# Choosing energy and angle for a bare-spin readout

A simulation of a relativistic electron can record its spin in two ways. The bare spin operator acts directly on the four-component wave function and is simple to evaluate. The mean spin operator depends on momentum and is conserved in free motion. The map shows how far the bare reading falls short, calculated from the free Dirac equation for an electron of definite momentum, containing only positive energies and fully polarized along its mean spin.

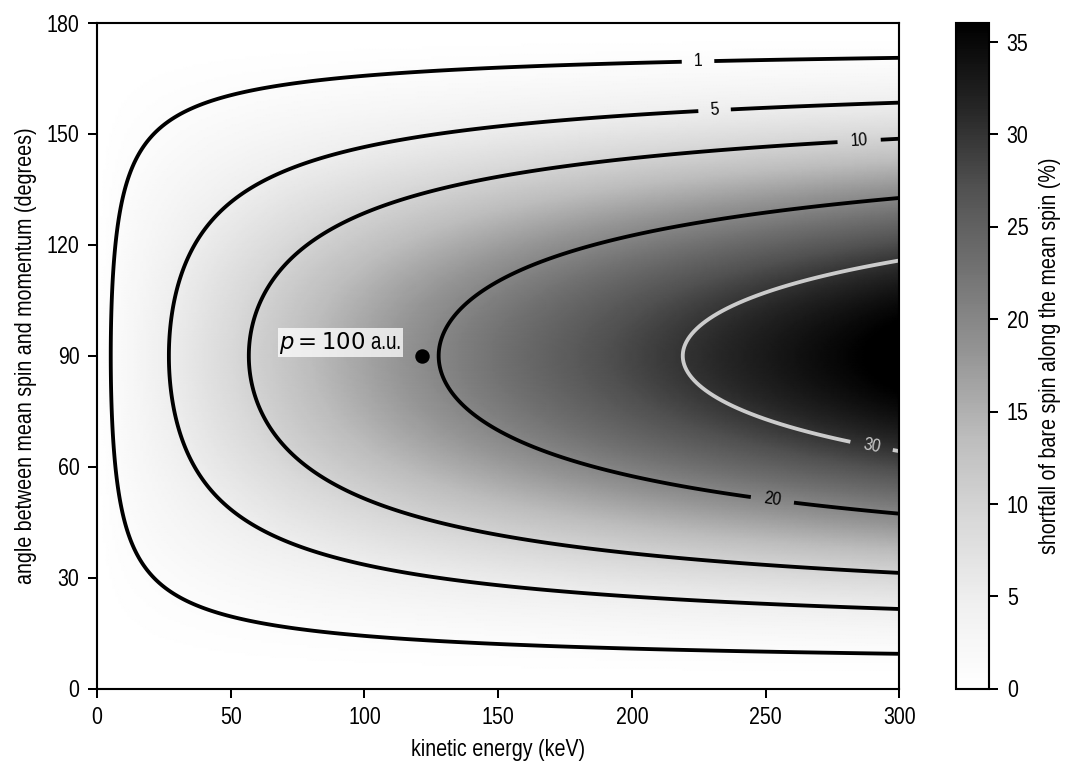

**Description.** The horizontal axis is kinetic energy, from 0 to 300 keV. The vertical axis is the angle between mean spin and momentum, from 0 to 180 degrees. Shading gives the shortfall of the bare spin along the mean-spin direction, in per cent: white is zero, and darker means larger.

White runs along the left, bottom and top edges. The darkest region lies at the middle of the right edge. The upper and lower halves mirror each other about 90 degrees.

Five nested contours, shaped like a U lying on its side and open to the right, mark shortfalls of 1, 5, 10, 20 and 30 per cent. The first four are black, the innermost light grey. Their leftmost points all lie at 90 degrees, near 5, 27, 57, 128 and 219 keV. Each contour is steep near this tip, then bends into flattening arms. A black dot at 90 degrees, labelled $p=100$ a.u. (atomic units of momentum), sits just to the left of the 20 per cent contour.

**What it means.** Motion leaves the bare spin along the momentum unchanged but shrinks the part across it, more strongly at higher energy. Hence the map darkens to the right and towards 90 degrees. The electron at the dot is still fully polarized; the bare operator simply under-reports it.

**Choosing a setting.** Suppose the bare reading may be at most 5 per cent low. The 5 per cent contour is then the boundary: stay on its paler side.

- **Spin direction free:** stay to the left of the contour's tip, so below about 27 keV.
- **Spin can be turned:** trace the contour from its tip down the lower arm. Turning from 90 to 60 degrees raises the permitted energy only to about 37 keV, because the contour is steep there. Turning on to 30 degrees carries it round the bend, to nearly 130 keV. A small tilt away from transverse therefore buys little.
- **Energy fixed at 200 keV:** go up the vertical line there. It meets the lower arm near 25 degrees, the largest permitted angle. For a 10 per cent tolerance, continue to the next contour, near 37 degrees.
- **Energy anywhere from 100 to 300 keV:** the lower arm sinks to the right, so the 300 keV end decides. Keep the angle below about 21 degrees.

The mirrored upper arm gives the same limits for spins pointing against the momentum.

A transverse spin at 200 keV lies between the 20 and 30 per cent contours: record the mean spin instead.